\section*{Decomposition pressure of a binary nitride}

\subsection*{1. Reaction, conventions, premises}

A metal $M$ takes up nitrogen according to
\begin{equation}
M(\mathrm{s})+\frac{x}{2}\,\mathrm{N_2(g)}=M\mathrm{N}_x(\mathrm{s}),\qquad x>0 .
\label{rxn}
\end{equation}
The word metal stands for the nitrogen-free solid; silicon may take this place.

Conventions:
\begin{itemize}
\item $p$ is the partial pressure of N$_2$, and $p^\circ$ is the standard pressure.
\item $\Delta G_f$ is the standard Gibbs energy of formation at temperature $T$, per mole of $M\mathrm{N}_x$, from solid $M$ and N$_2$ at $p^\circ$.
\item The nitride is called stable against its metal if the equilibrium state contains $M\mathrm{N}_x$ and no $M$.
\end{itemize}

Premises:
\begin{enumerate}
\item The gas is ideal. Temperature is uniform and fixed.
\item $M$ and $M\mathrm{N}_x$ are pure solids of fixed composition, without surface or strain energy. Their molar volumes are set to zero, so that their chemical potentials do not depend on pressure.
\item Reaction (\ref{rxn}) is the one permitted change. No other nitride forms, and $M$ does not pass into the gas.
\end{enumerate}

\subsection*{2. Chemical potentials}

For pure N$_2$ at constant $T$, $d\mu=V_m\,dp$, and the ideal gas has $V_m=RT/p$. Integration from $p^\circ$ to $p$ gives
\begin{equation}
\mu_{\mathrm{N_2}}=\mu^\circ_{\mathrm{N_2}}(T)+\int_{p^\circ}^{p}\frac{RT}{p'}\,dp'
=\mu^\circ_{\mathrm{N_2}}(T)+RT\ln\frac{p}{p^\circ}.
\label{mugas}
\end{equation}
In an ideal mixture each component has the chemical potential of the pure gas at its partial pressure. Equation (\ref{mugas}) therefore also holds in a carrier gas, with $p$ the partial pressure.

By premise 2 the solids keep their standard values:
\begin{equation}
\mu_M=\mu_M^\circ(T),\qquad \mu_{M\mathrm{N}_x}=\mu_{M\mathrm{N}_x}^\circ(T).
\label{musolid}
\end{equation}
The definition of the Gibbs energy of formation reads
\begin{equation}
\Delta G_f=\mu_{M\mathrm{N}_x}^\circ-\mu_M^\circ-\frac{x}{2}\,\mu_{\mathrm{N_2}}^\circ .
\label{dgf}
\end{equation}

\subsection*{3. Which solid remains}

Let the solids touch a gas reservoir so large that the reaction leaves $p$ unchanged. Total pressure and $T$ are constant. Start with $n_0$ moles of $M$ and let $\xi$ moles react:
\begin{equation}
n_M=n_0-\xi,\qquad n_{M\mathrm{N}_x}=\xi,\qquad
n_{\mathrm{N_2}}=n_{\mathrm{res}}-\frac{x}{2}\,\xi,\qquad 0\le\xi\le n_0 .
\end{equation}
At constant temperature and total pressure $dG=\sum_i\mu_i\,dn_i$, hence
\begin{equation}
\frac{dG}{d\xi}=\mu_{M\mathrm{N}_x}-\mu_M-\frac{x}{2}\,\mu_{\mathrm{N_2}}\equiv\Delta_rG .
\end{equation}
Insert (\ref{mugas}) and (\ref{musolid}), then collect the standard terms with (\ref{dgf}):
\begin{equation}
\Delta_rG=\Delta G_f-\frac{x}{2}\,RT\ln\frac{p}{p^\circ}.
\label{drg}
\end{equation}
The right side does not contain $\xi$, so $G$ is linear in $\xi$ and
\begin{equation}
G(\xi)=G(0)+\xi\,\Delta_rG .
\end{equation}
Equilibrium is the minimum of $G$ on $0\le\xi\le n_0$. Three cases follow:
\begin{itemize}
\item $\Delta_rG<0$: the minimum lies at $\xi=n_0$, and all metal is nitrided.
\item $\Delta_rG>0$: the minimum lies at $\xi=0$, and the metal remains.
\item $\Delta_rG=0$: every $\xi$ has the same $G$, and the two solids coexist.
\end{itemize}

\subsection*{4. The stability condition}

The nitride is stable exactly in the first case. With (\ref{drg}), $\Delta_rG<0$ means
\begin{equation}
\frac{x}{2}\,RT\ln\frac{p}{p^\circ}>\Delta G_f .
\end{equation}
Division by the positive quantity $xRT/2$ keeps the direction of the inequality. The exponential function is increasing and keeps it too. Thus
\begin{equation}
\frac{p}{p^\circ}>\frac{p_d}{p^\circ},\qquad
p_d=p^\circ\exp\!\left(\frac{2\,\Delta G_f}{xRT}\right).
\label{pd}
\end{equation}
Under the premises this condition is necessary and sufficient. The total pressure does not enter.

In terms of the nitrogen potential $RT\ln(p/p^\circ)$ the boundary is $2\Delta G_f/x$, the Gibbs energy of formation per mole of N$_2$ consumed. In a diagram of nitrogen potential against temperature, the nitride field lies above this boundary.

\subsection*{5. Why $p_d$ is a decomposition pressure}

Place $n_0$ moles of $M\mathrm{N}_x$ in an evacuated vessel of volume $V$ at temperature $T$. After $\eta$ moles have decomposed, the vessel contains $x\eta/2$ moles of N$_2$, so
\begin{equation}
p(\eta)=\frac{x\,\eta\,RT}{2V}.
\end{equation}
At constant $T$ and $V$ the Helmholtz energy $A$ is minimal at equilibrium, and $dA=\sum_i\mu_i\,dn_i$. Decomposition is the reverse of (\ref{rxn}), which gives
\begin{equation}
\frac{dA}{d\eta}=-\Delta G_f+\frac{x}{2}\,RT\ln\frac{p(\eta)}{p^\circ}.
\label{da}
\end{equation}
Integration from $0$ to $\eta$, with $\eta\ln\eta\to0$ at the lower limit, yields
\begin{equation}
A(\eta)-A(0)=-\eta\,\Delta G_f+\frac{x}{2}\,RT\,\eta\left[\ln\frac{p(\eta)}{p^\circ}-1\right].
\label{avessel}
\end{equation}
The second derivative, $xRT/(2\eta)$, is positive, so $A$ has at most one stationary point, and that point is its minimum. Setting (\ref{da}) to zero gives $p(\eta)=p_d$, or
\begin{equation}
\eta_d=\frac{2Vp_d}{xRT}.
\end{equation}
If $n_0>\eta_d$, the nitride decomposes until the nitrogen pressure reaches $p_d$, and both solids are then present. If $n_0<\eta_d$, (\ref{da}) is negative up to $\eta=n_0$; all nitride decomposes, and the final pressure stays below $p_d$.

\subsection*{6. Formula units with several metal atoms}

For a nitride written $M_a\mathrm{N}_b$, let $\Delta G_{ab}$ be the Gibbs energy of formation per mole of $M_a\mathrm{N}_b$. One such mole contains $a$ moles of $M\mathrm{N}_{b/a}$. Therefore $x=b/a$, $\Delta G_f=\Delta G_{ab}/a$, and
\begin{equation}
\frac{2\,\Delta G_f}{x}=\frac{2\,\Delta G_{ab}}{b},\qquad
p_d=p^\circ\exp\!\left(\frac{2\,\Delta G_{ab}}{bRT}\right).
\label{pdab}
\end{equation}
Combining $x=b/a$ with the unconverted $\Delta G_{ab}$ would multiply the exponent by $a$ and replace $p_d/p^\circ$ by its $a$-th power.

\subsection*{7. Dependence on temperature}

Take the logarithm of (\ref{pd}) and apply the Gibbs--Helmholtz relation $d(\Delta G_f/T)/dT=-\Delta H_f/T^2$:
\begin{equation}
\frac{d\ln(p_d/p^\circ)}{dT}=-\frac{2\,\Delta H_f}{xRT^2}.
\end{equation}
For exothermic formation, $\Delta H_f<0$, the decomposition pressure rises with temperature.

Now let $\Delta H_f<0$ and $\Delta S_f$ be constant, with $\Delta G_f=\Delta H_f-T\Delta S_f$. Equation (\ref{drg}) becomes
\begin{equation}
\Delta_rG=\Delta H_f-T D,\qquad D=\Delta S_f+\frac{x}{2}\,R\ln\frac{p}{p^\circ}.
\end{equation}
If $D<0$, $\Delta_rG$ increases with $T$ and vanishes at
\begin{equation}
T_d=\frac{\Delta H_f}{\Delta S_f+(x/2)\,R\ln(p/p^\circ)} .
\label{td}
\end{equation}
At fixed $p$ the nitride is then stable below $T_d$, and the metal above it. If $D\ge0$, $\Delta_rG$ is negative at every temperature for which the constants are assumed to hold.

\subsection*{8. Illustration: a model Si$_3$N$_4$ over silicon}

The formation reaction is
\begin{equation}
3\,\mathrm{Si(s)}+2\,\mathrm{N_2(g)}=\mathrm{Si_3N_4(s)},\qquad a=3,\quad b=4,\quad x=\frac43 .
\end{equation}
The temperature is 1600 K and the standard pressure 10⁵ Pa. The gas supplies N$_2$ at a partial pressure of 50 Pa. The model uses an assumed enthalpy of formation of −750 kJ/mol and an assumed entropy of formation of −330 J/(mol K), both per mole of Si$_3$N$_4$ and constant in temperature. Silicon is taken as solid throughout. The results below belong to this model.

\begin{enumerate}
\item Gibbs energy of formation: $\Delta H-T\Delta S$ gives −222 kJ per mole of Si$_3$N$_4$. Division by 3 gives $\Delta G_f$ = −74 kJ per mole of SiN$_{4/3}$.
\item Exponent in (\ref{pd}): $2\Delta G_f/(xRT)$ = −8.34.
\item Decomposition pressure: $p_d/p^\circ$ = 2.38 × 10⁻⁴, so $p_d$ = 23.8 Pa.
\item Comparison: the supplied partial pressure exceeds $p_d$, so the model nitride is stable against silicon. Equation (\ref{drg}), multiplied by 3, gives a reaction Gibbs energy of −19.8 kJ per mole of Si$_3$N$_4$; its negative sign confirms the direction.
\item Temperature limit: at the same partial pressure, (\ref{td}) gives $T_d$ = 1643 K. Above this temperature the model nitride decomposes to silicon and N$_2$.

The decomposition pressure $p_d$ is compared with the supplied partial pressure of 50 Pa as the temperature varies, with the formation enthalpy of −750 kJ/mol and entropy of −330 J/(mol K), both per mole of Si$_3$N$_4$, held fixed. The curve of $p_d$ rises with temperature and crosses the supplied pressure at $T_d$. To the left of the crossing the supplied pressure exceeds $p_d$ and the model nitride is stable; to the right it falls short and silicon remains.

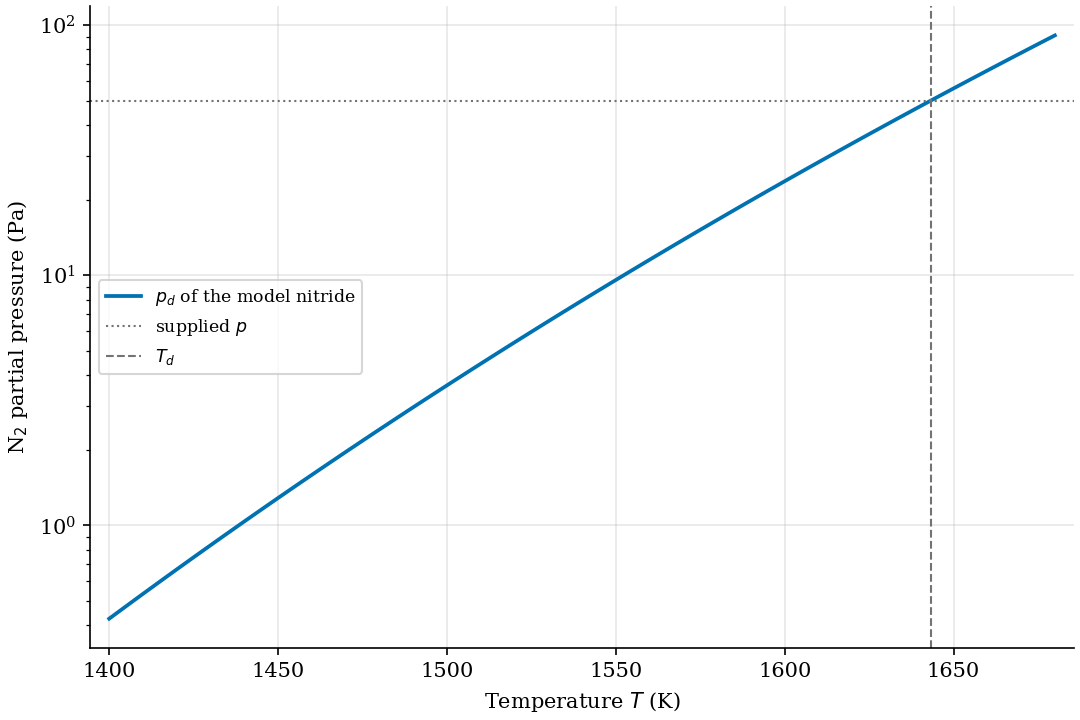

\end{enumerate}